# Velocity and impedance matching in a distributed photodetector

**Student:** A row of InP photodiodes feeds one electrode on thin-film LiNbO₃, and the electrode must end in a load $Z$. Why not give the electrode itself the impedance $Z$ and attach the diodes to it?

**Lecturer:** Because the diodes add capacitance, which changes both the impedance and the wave velocity. Let me fix the model first. The bare electrode is a lossless line with impedance $Z_0$ and microwave index $n_0$, both independent of frequency. Its inductance and capacitance per length are

$$L'=\frac{Z_0n_0}{c},\qquad C'=\frac{n_0}{cZ_0}.$$

Each diode is a photocurrent source in parallel with a capacitance $C_d$, connected across the line. The diodes repeat with pitch $p$. Phasors carry the factor $e^{+j\omega\tau}$, where $\tau$ is time, and positive current flows towards $+z$, the direction of the light. I also use

$$\theta=\frac{\omega n_0p}{c},\qquad \varphi=\beta p,\qquad g=\frac{cZ_0C_d}{n_0p},$$

so that $\omega C_dZ_0=g\theta$. Here $\beta$ is the phase constant of the loaded line and $n=c\beta/\omega$ is its microwave index.

## What must be matched

**Student:** You want the microwave to keep up with the light. Should I compare its phase velocity with the optical phase velocity?

**Lecturer:** No, with the optical group velocity. Take two optical tones a frequency $\omega$ apart, with the optical wave number linear in frequency between them. Their beat has the phase lag $\omega n_gz/c$ at position $z$, where $n_g$ is the optical group index. Diode number $m$, at $z=mp$, therefore delivers a current with phase $-\omega n_gmp/c$. Its wave then travels to the output at $z=Np$ and gains the phase $-\beta(N-m)p$. Contributions from neighbouring diodes differ in phase by

$$\left(\beta-\frac{\omega n_g}{c}\right)p .$$

For alignment over a band that reaches down to low frequency, this difference must vanish, so $n=n_g$. The second demand is that the loaded line has the wave impedance $Z$, so that the load returns no wave.

**Student:** The diodes further along receive less light. Does that spoil the condition?

**Lecturer:** It changes the magnitudes of the terms in the sum, while the phase difference above contains no magnitude.

## First derivation: the transfer matrix of one cell

**Student:** Every diode is a discontinuity, and a discontinuity reflects. How can the line have a wave impedance at all?

**Lecturer:** We look for a wave that repeats from cell to cell apart from a factor $e^{-j\varphi}$. Such a wave already contains all the reflections. By superposition, the photocurrent sources are switched off while we find it.

Cut the line midway between diodes. A cell is then half a section, a capacitor and half a section. With $x=\theta/2$, the matrices that give voltage and current at the input from those at the output are

$$T=\begin{pmatrix}\cos x& jZ_0\sin x\\ \dfrac{j\sin x}{Z_0}&\cos x\end{pmatrix},\qquad
S=\begin{pmatrix}1&0\\ j\omega C_d&1\end{pmatrix}.$$

Multiplying out $M=TST$ gives

$$M_{11}=M_{22}=\cos\theta-\frac{\omega C_dZ_0}{2}\sin\theta,$$

$$M_{12}=jZ_0\left(\sin\theta-\omega C_dZ_0\sin^2x\right),\qquad
M_{21}=\frac{j}{Z_0}\left(\sin\theta+\omega C_dZ_0\cos^2x\right).$$

For the repeating wave, the input vector is $e^{j\varphi}$ times the output vector, so $e^{j\varphi}$ is an eigenvalue of $M$. Both $T$ and $S$ have determinant 1, so $M$ has too, and its other eigenvalue is $e^{-j\varphi}$. The trace is thus $2\cos\varphi$:

$$\boxed{\cos\beta p=\cos\theta-\frac{\omega C_dZ_0}{2}\sin\theta}$$

**Student:** That settles the velocity. Where is the impedance?

**Lecturer:** In the eigenvector. Since $e^{j\varphi}-M_{11}=j\sin\varphi$, its two rows read

$$M_{12}I=j\sin\varphi\,V,\qquad M_{21}V=j\sin\varphi\,I.$$

Dividing one by the other gives, at the plane midway between diodes,

$$Z_B^2=\frac{V^2}{I^2}=\frac{M_{12}}{M_{21}}=Z_0^2\,\frac{1-gx\tan x}{1+gx\cot x}.$$

The positive root belongs to power flowing towards $+z$.

Now let $\theta\to0$ with $g$ fixed. The dispersion relation gives

$$\frac{1-\cos\varphi}{\theta^2}\to\frac{1+g}{2},\qquad\text{so}\qquad \frac{\varphi^2}{\theta^2}\to1+g .$$

Because $n/n_0=\varphi/\theta$,

$$n^2=n_0^2(1+g)=n_0^2+\frac{cZ_0n_0C_d}{p}.$$

In the same limit $x\tan x\to0$ and $x\cot x\to1$, hence

$$Z_B\to\frac{Z_0}{\sqrt{1+g}}=\frac{Z_0n_0}{n}.$$

Setting $n=n_g$ and $Z_B=Z$ yields the first design condition, and putting it into the expression for $n^2$ yields the second:

$$\boxed{Z_0n_0=Zn_g},\qquad \boxed{\frac{C_d}{p}=\frac{n_g^2-n_0^2}{cZn_g}}$$

**Student:** So if I insist on $Z_0=Z$?

**Lecturer:** Then $n_0=n_g$, and the second condition demands $C_d=0$. With diodes present, $C_d>0$ requires $n_0<n_g$, and the first condition then requires $Z_0>Z$. The bare line must be too fast and too high in impedance, and the diodes correct both.

## Where the passband ends

**Student:** You took $\theta\to0$. How do I know when $\theta$ is small enough?

**Lecturer:** Compare the frequency with the Bragg cutoff. From the dispersion relation,

$$1+\cos\varphi=2\cos x\,(\cos x-gx\sin x),\qquad
1-\cos\varphi=2\sin x\,(\sin x+gx\cos x).$$

For $0<x<\pi/2$ the second expression is positive. The first is positive while $x\tan x<1/g$ and negative beyond. The first passband therefore ends at the root $x_B$ of

$$x_B\tan x_B=\frac1g,\qquad f_B=\frac{c\,x_B}{\pi n_0p}.$$

This root is unique in the interval, because $x\tan x$ rises there from zero without bound.

**Student:** I wanted a formula, and you hand me a transcendental equation.

**Lecturer:** You can enclose the root. In the matched design $g=n_g^2/n_0^2-1$. Since $\tan x>x$, we have $x_B^2<1/g$. For the other side use $\sin x<x$ and $\cos x>1-x^2$. For $0<x<1$ they give

$$x\tan x<\frac{x^2}{1-x^2}.$$

At $x=n_0/n_g$ the right side equals $1/g$, so the root lies higher, $x_B>n_0/n_g$. Together,

$$\frac{c}{\pi n_gp}<f_B<\frac{c}{\pi p\sqrt{n_g^2-n_0^2}} .$$

For heavy loading, $n_0/n_g\to0$, the ratio of the two bounds tends to 1, and

$$\boxed{f_B\to\frac{c}{\pi n_gp}}$$

## Second derivation: space harmonics

**Student:** Everything so far rests on one matrix product. If I distrust it, what else do you have?

**Lecturer:** We can treat the whole line at once, without cutting it into cells. The capacitors enter the line equations as point charges of capacitance:

$$\frac{dV}{dz}=-j\omega L'I,\qquad
\frac{dI}{dz}=-j\omega\left[C'+C_d\sum_q\delta(z-qp)\right]V .$$

With $k=\omega n_0/c$, eliminating $I$ gives

$$\frac{d^2V}{dz^2}+k^2V=-\omega^2L'C_d\sum_q\delta(z-qp)\,V(qp).$$

By Floquet's theorem a wave on this periodic line can be written as

$$V(z)=\sum_m V_me^{-j\beta_mz},\qquad \beta_m=\beta+\frac{2\pi m}{p}.$$

Then $V(qp)=V(0)e^{-j\beta qp}$. The Fourier series of the comb is

$$\sum_q\delta(z-qp)=\frac1p\sum_me^{-2\pi jmz/p}.$$

Comparing the coefficients of each harmonic gives

$$V_m=\frac{\omega^2L'C_d}{p}\,\frac{V(0)}{\beta_m^2-k^2}.$$

**Student:** The unknown $V(0)$ is still on the right.

**Lecturer:** Sum over $m$. The left side becomes $V(0)$, and for $V(0)\ne0$ it cancels. Since $\omega L'p=Z_0\theta$, we get

$$1=g\theta^2\sum_m\frac{1}{(\varphi+2\pi m)^2-\theta^2}. \tag{S}$$

Split each term into partial fractions and use $\sum_m1/(y+2\pi m)=\tfrac12\cot(y/2)$, summed symmetrically:

$$\sum_m\frac{1}{(\varphi+2\pi m)^2-\theta^2}
=\frac{1}{4\theta}\left[\cot\frac{\varphi-\theta}{2}-\cot\frac{\varphi+\theta}{2}\right]
=\frac{\sin\theta}{2\theta(\cos\theta-\cos\varphi)} .$$

Inserting this in (S) gives $\cos\theta-\cos\varphi=\tfrac12g\theta\sin\theta$. With $g\theta=\omega C_dZ_0$, that is the boxed dispersion relation again.

**Student:** And the design conditions? Please don't borrow the small-angle step from before.

**Lecturer:** We read them from (S) itself. As $\omega\to0$ with $\varphi$ proportional to $\theta$, the terms with $m\ne0$ add up to

$$\sum_{m\neq0}\frac{1}{(2\pi m)^2}=\frac1{12},$$

which stays finite and is multiplied by $\theta^2$. The term $m=0$ must then supply the 1 by itself:

$$\varphi^2-\theta^2=g\theta^2,\qquad\text{that is}\qquad \beta^2=k^2+\frac{\omega^2L'C_d}{p}.$$

Multiplying by $c^2/\omega^2$ gives $n^2=n_0^2+cZ_0n_0C_d/p$.

For the impedance, take the fundamental harmonic of the first line equation, $\beta V_0=\omega L'I_0$:

$$\frac{V_0}{I_0}=\frac{\omega L'}{\beta}=\frac{Z_0n_0}{n}.$$

**Student:** The load is connected to the full voltage and current. It does not see one harmonic.

**Lecturer:** Across one cell, the voltage changes by an amount proportional to $\omega L'pI$, and the current by one proportional to $\omega(C'p+C_d)V$. Both changes vanish as $\omega\to0$, so at every plane $V/I$ tends to $V_0/I_0$. Setting $n=n_g$ and $V_0/I_0=Z$ gives $Z_0n_0=Zn_g$, and the expression for $n^2$ then gives $C_d/p=(n_g^2-n_0^2)/(cZn_g)$. These are the two boxed conditions.

**Student:** Can the harmonics also produce the cutoff?

**Lecturer:** Put $\varphi=\pi$ in (S). The sum is at least its value at $\theta=0$, which is

$$\sum_m\frac{1}{(2m+1)^2\pi^2}=\frac14 .$$

Thus $g\theta_B^2\le4$ at cutoff. Heavy loading, $g\to\infty$, forces $\theta_B\to0$, so the sum tends to $1/4$ and $g\theta_B^2\to4$. With $g\to n_g^2/n_0^2$ this is $\omega_B\to2c/(n_gp)$, or $f_B\to c/(\pi n_gp)$.

**Student:** Then tell me how wrong the index is at finite frequency.

**Lecturer:** Keep the $1/12$ in (S). Solving for $\varphi^2$ gives, up to terms of order $\theta^6$,

$$\varphi^2=(1+g)\theta^2+\frac{g^2\theta^4}{12}.$$

In the matched design the leading index error is therefore

$$\frac{n}{n_g}-1\simeq\frac{(n_g^2-n_0^2)^2}{24\,n_g^2}\left(\frac{\omega p}{c}\right)^2
=\frac{g^2\theta^2}{24(1+g)} .$$

Since $g\theta_B^2\le4$, this term is less than $\tfrac16(f/f_B)^2$. That is the meaning of "well below cutoff" for the velocity.

## A design in numbers

**Student:** Let me see it for a real layout.

**Lecturer:** For a model layout. I assume an optical group index $n_g=$ 2.25 and a bare-electrode index $n_0=$ 1.6. The load is 50 Ω, the pitch 200 µm, the number of diodes 10 and the signal frequency 50 GHz. The conditions give:

- bare-line impedance: $Z_0=$ 70.3 Ω
- diode capacitance per length: $C_d/p=$ 74.2 fF/mm
- capacitance of each diode: $C_d=$ 14.8 fF

Now the diode area. Let the depleted layer be InP with an assumed thickness of 0.5 µm, acting as a parallel-plate capacitor, and let no other layer add capacitance. The compiled static dielectric constant of InP is 12.34 at 300 K (Rakita 2019). The area is then $C_dd/(\varepsilon_r\varepsilon_0)=$ 67.9 µm².

**Student:** And how far is the cutoff?

**Lecturer:** The root of $x\tan x=1/g$ gives $f_B=$ 259 GHz. The bounds are 212 GHz and 302 GHz. At the signal frequency, the dispersion relation gives an index 0.231 percent above $n_g$. Between the first and the last diode, the contributions slip by 0.00982 rad. A wave travelling with the bare index $n_0$ would slip by 1.23 rad in magnitude.

The impedance leaves its matched value sooner than the index does: as the frequency approaches the cutoff, $Z_B$ drops towards zero, while $n$ rises above $n_g$. Plotted are $n/n_g$ and the midplane ratio $Z_B/Z$ against signal frequency, up to just below $f_B$. The layout is held fixed, with $n_g=$ 2.25, $n_0=$ 1.6, a load of 50 Ω, a pitch of 200 µm and 14.8 fF per diode.

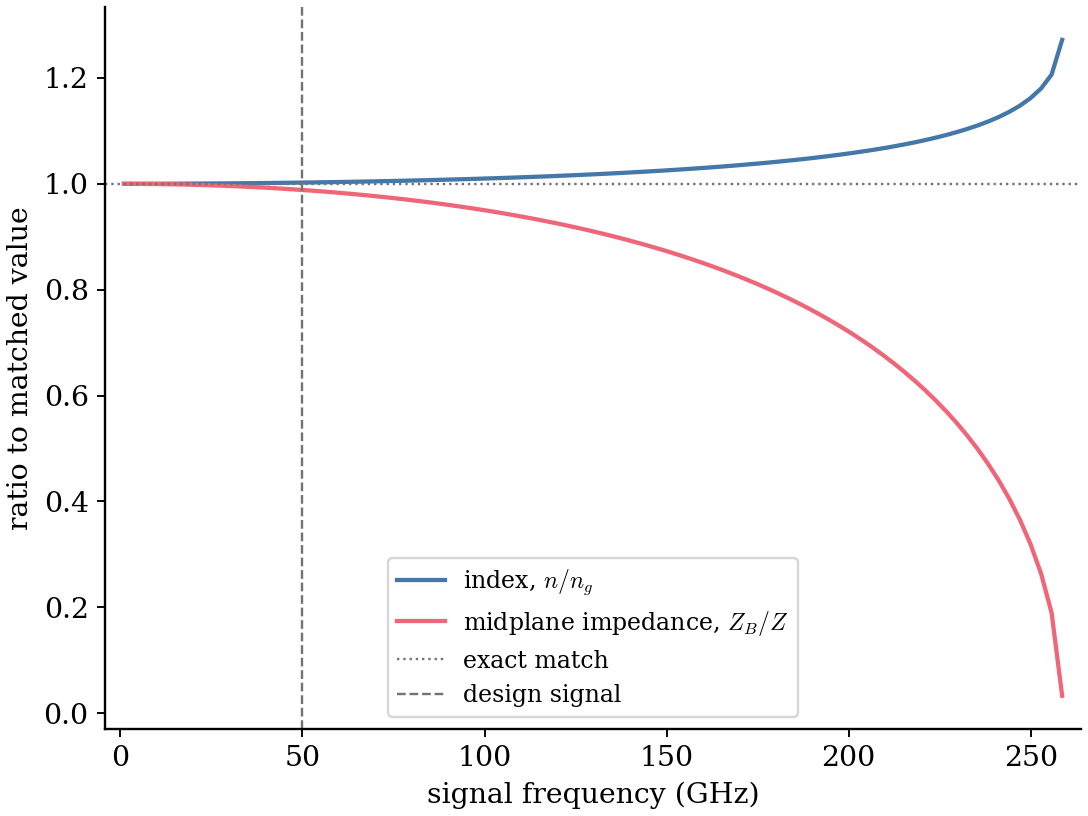

**Student:** Suppose I keep my original electrode, with $Z_0$ equal to the load and the same $n_0$, and choose $C_d$ to match the velocity.

**Lecturer:** Then at low frequency the loaded line has the impedance $Zn_0/n_g=$ 35.6 Ω. The load reflects the voltage fraction $(n_g-n_0)/(n_g+n_0)=$ 0.169.

**Student:** Can I move the cutoff up without starting again?

**Lecturer:** Halve $p$ and $C_d$ together. Their ratio is unchanged, so both conditions still hold. The root $x_B$ depends on $g$ alone, so $f_B$ doubles.

## What each route assumes

**Student:** The routes agree. Does that prove the model?

**Lecturer:** It checks the algebra, because both routes share the same premises: a lossless line with a single voltage–current wave, constant $Z_0$ and $n_0$, identical point-like shunt capacitors without series resistance, and strict periodicity. Both also take the low-frequency limit to reach the design conditions.

The remaining assumptions differ:

- **Transfer matrix.** It assumes that each cell is described by voltage and current at its two ends. Its impedance is the ratio $V/I$ at the plane midway between diodes, so the load must be attached half a section after the last diode.
- **Space harmonics.** They assume a Floquet expansion over the whole line and a nonzero voltage at the diodes. The impedance is the ratio of the fundamental harmonics, and identifying it with the load requires the change across one cell to vanish.

**Student:** So at finite frequency the two impedances need not agree?

**Lecturer:** They do not. In our design at 50 GHz, the midplane value is 49.42 Ω and the harmonic ratio is 49.88 Ω. Both tend to 50 Ω as the frequency goes to zero, and that common limit is what the design conditions set.